# Lateral width of a charge cloud drifting in a uniform field

I want the width of the charge cloud when it reaches the collecting plane of a fully depleted silicon layer.

**Conventions.** The layer has thickness $d$ and carries a voltage of magnitude $V$, with the polarity that drives the collected carriers to the collecting plane. I measure $x$ from that plane into the layer; $y$ is one lateral axis. The elementary charge is $q>0$, a carrier has charge $sq$ with $s=\pm1$, and the mobility $\mu$ is positive. The width $\sigma$ is the rms displacement along one lateral axis.

**Premises.** All carriers start at one point and move independently, so their mutual repulsion is not in the model. None are lost on the way. The mobility $\mu$ and the diffusion coefficient $D$ are constant and isotropic. The field has magnitude $V/d$ everywhere, until Problem 6 relaxes this.

## Problem 1: spreading during a fixed time

Carriers released at one point in unbounded material drift along $-x$ at speed $v$ and diffuse. Find the lateral variance after a time $t$.

**Solution.** The carrier density $n$ obeys

$$\frac{\partial n}{\partial t}=D\nabla^2 n+v\frac{\partial n}{\partial x}.$$

I integrate over $x$ and over the other lateral axis. The density vanishes at infinity, so the drift term drops out. The lateral density $p(y,t)$, normalised to one, obeys

$$\frac{\partial p}{\partial t}=D\frac{\partial^2 p}{\partial y^2}.$$

Multiplying by $y^2$ and integrating by parts twice gives

$$\frac{d\langle y^2\rangle}{dt}=D\int_{-\infty}^{\infty}y^2\,\frac{\partial^2p}{\partial y^2}\,dy=2D\int_{-\infty}^{\infty}p\,dy=2D.$$

The cloud starts with zero width, hence

$$\langle y^2\rangle=2Dt .$$

The full solution for a point start is the Gaussian

$$p(y,t)=\frac{1}{\sqrt{4\pi Dt}}\,e^{-y^2/(4Dt)},$$

which has this variance.

## Problem 2: the time available

Find the drift time from depth $z$ to the collecting plane.

**Solution.** The drift speed is $v=\mu V/d$. It is the same at every depth, so

$$t_d=\frac{z}{v}=\frac{z\,d}{\mu V}.$$

A larger mobility shortens the time in which the cloud can spread. To see what that does to the width, I need to know how $D$ depends on $\mu$.

## Problem 3: linking diffusion to mobility

Use thermal equilibrium to find $D/\mu$ for non-degenerate carriers of either sign.

**Solution.** In an electrostatic potential $\phi(x)$ the equilibrium density follows the Boltzmann factor,

$$n\propto e^{-sq\phi/(kT)} .$$

With $E_x=-d\phi/dx$, its slope is

$$\frac{dn}{dx}=\frac{sqE_x}{kT}\,n .$$

The particle flux along $x$ is the sum of drift and diffusion, and it vanishes in equilibrium:

$$s\mu nE_x-D\frac{dn}{dx}=0 .$$

Inserting the slope gives $s\mu nE_x=D\,sqE_x n/(kT)$. The sign $s$, the field and the density cancel, leaving the Einstein relation

$$D=\frac{\mu kT}{q}.$$

I now add the premise that the drifting carriers keep this equilibrium ratio at the lattice temperature $T$.

## Problem 4: the width on arrival

Combine the three results. Which carrier properties survive?

**Solution.** I put $t=t_d$ into the variance and replace $D$:

$$\sigma^2=2Dt_d=2\,\frac{\mu kT}{q}\,\frac{z\,d}{\mu V}.$$

The mobility cancels, so

$$\boxed{\sigma=\sqrt{\frac{2kT\,z\,d}{qV}}}$$

Neither $\mu$ nor $s$ remains. Under the same premises, electrons and holes starting at the same distance from their collecting plane arrive with the same width. A more mobile carrier diffuses faster, but has proportionally less time to do so.

For a start at the back surface, $z=d$, this becomes

$$\sigma=d\sqrt{\frac{2kT}{qV}} .$$

The two lateral variances add, so the rms distance from the cloud's axis is $\sqrt2\,\sigma$.

## Problem 5: carriers do not all arrive together

Diffusion along $x$ makes some carriers early and others late. Does this alter the variance? Let the collecting plane absorb carriers, and put a reflecting back surface at $x=b$.

**Solution.** The lateral steps are independent of the steps along $x$. A carrier that arrives after time $\tau$ therefore has lateral variance $2D\tau$, and averaging over all carriers gives $\sigma^2=2D\langle\tau\rangle$. I need only the mean arrival time $\Theta(z)$.

During a short time $\delta t$ the carrier's depth changes by $-v\,\delta t$ on average, with variance $2D\,\delta t$. Expanding the mean remaining time to first order in $\delta t$ gives

$$D\,\Theta''-v\,\Theta'=-1,\qquad \Theta(0)=0,\qquad \Theta'(b)=0 .$$

With the length $\ell=D/v$, the first integration and the condition at $b$ give

$$\Theta'(z)=\frac1v\left[1-e^{-(b-z)/\ell}\right].$$

A second integration from the collecting plane gives

$$\Theta(z)=\frac{z}{v}-\frac{\ell}{v}\left[e^{-(b-z)/\ell}-e^{-b/\ell}\right].$$

If the back surface is moved to infinity, the bracket vanishes and $\Theta=z/v$. The boxed variance then holds even with the spread in arrival times included.

For the layer itself $b=d$, and the Einstein relation gives $\ell/d=kT/(qV)$. For a start right at the reflecting surface, the variance is lower than the boxed one by the fraction

$$\eta=\frac{kT}{qV}\left(1-e^{-qV/(kT)}\right).$$

The surface turns back carriers that would otherwise wander deeper and arrive later.

## Problem 6: fixed charge in the depleted layer

Uniform fixed charge makes the field vary linearly. At the same total voltage, let

$$E(x)=\frac Vd\left[1+r\left(1-\frac{2x}{d}\right)\right],\qquad 0<r<1 .$$

Find the width for a start at $z=d$, using the mean drift time through each slice.

**Solution.** The field integrates to $V$ across the layer. A slice $dx$ takes the time $dx/(\mu E)$ and adds $2D\,dx/(\mu E)$ to the variance. With the Einstein relation,

$$\sigma_r^2=\frac{2kT}{q}\int_0^d\frac{dx}{E(x)}=\frac{2kT\,d^2}{qV}\,\frac{\operatorname{artanh}r}{r}.$$

The last factor has the series $1+r^2/3+r^4/5+\dots$, whose terms are all positive. The cloud is therefore wider than in the uniform field at the same voltage: the time lost in the weak-field half exceeds the time gained in the strong-field half. As $r\to0$ the uniform-field result returns.

## Problem 7: a thick fully depleted CCD

Apply the result to a model CCD with a depleted thickness of 250 µm at 170 K. I assume a voltage of 100 V across the layer and a square pixel pitch of 15 µm.

1. Find the width for charge released at the back surface and at half depth.
2. Evaluate the corrections from Problems 5 and 6, with an assumed field slope $r$ = 0.4.
3. Find the share of the charge that lands in the central pixel, for a release at the back surface above the pixel's centre.
4. Find the voltage that gives a width of 3 µm for a release at the back surface.

**Solution.**

**1. Widths.** The thermal voltage $kT/q$ is 14.6 mV. The boxed formula gives:

| Start | $\sigma$ in µm |
|---|---|
| Back surface, $z=d$ | 4.28 |
| Half depth, $z=d/2$ | 3.03 |

Halving the depth divides the width by $\sqrt2$, because the variance is proportional to $z$.

**2. Corrections.** For a start at a reflecting back surface, the variance falls by the fraction $\eta$ = 0.015 %. Taken separately, the assumed field slope raises the back-surface width to 4.40 µm. I use the uniform-field width in the remaining steps.

**3. Charge sharing.** I take the Gaussian of Problem 1 at the fixed drift time and assign each carrier to the pixel on which it lands. For pitch $a$, the interval from $-a/2$ to $a/2$ holds the fraction $\operatorname{erf}\!\left(a/(2\sqrt2\,\sigma)\right)$ along one axis. The two axes are independent, so the central pixel receives

$$f=\left[\operatorname{erf}\!\left(\frac{a}{2\sqrt2\,\sigma}\right)\right]^2 .$$

This is 84.7 % of the charge. The other 15.3 % lands in neighbouring pixels and is the diffusion cross-talk of this model.

**4. Voltage for a chosen width.** Solving the back-surface formula for the voltage gives

$$V=\frac{2kT}{q}\left(\frac d\sigma\right)^2 .$$

The target of 3 µm requires 203 V. The voltage grows as the inverse square of the width, so halving the width at fixed thickness and temperature takes four times the voltage.

The plot below shows the uniform-field width against the voltage for both starting depths, with the thickness held at 250 µm and the temperature at 170 K. Each further volt narrows the cloud less than the one before. The back-surface curve reaches the target of 3 µm at 203 V, while a start at half depth needs only half that voltage.

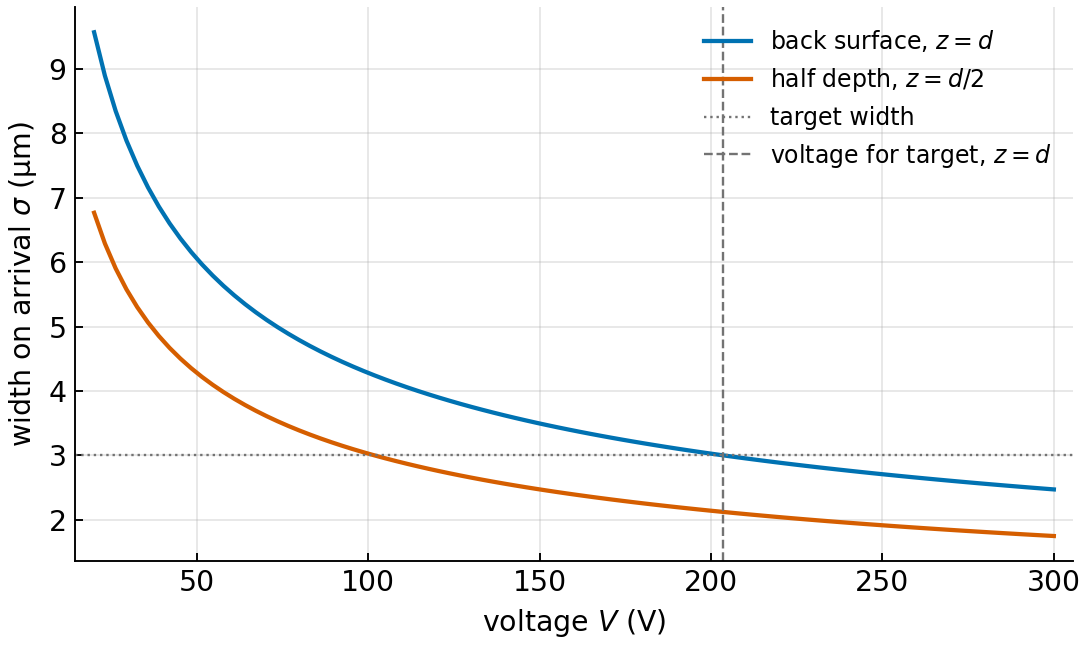

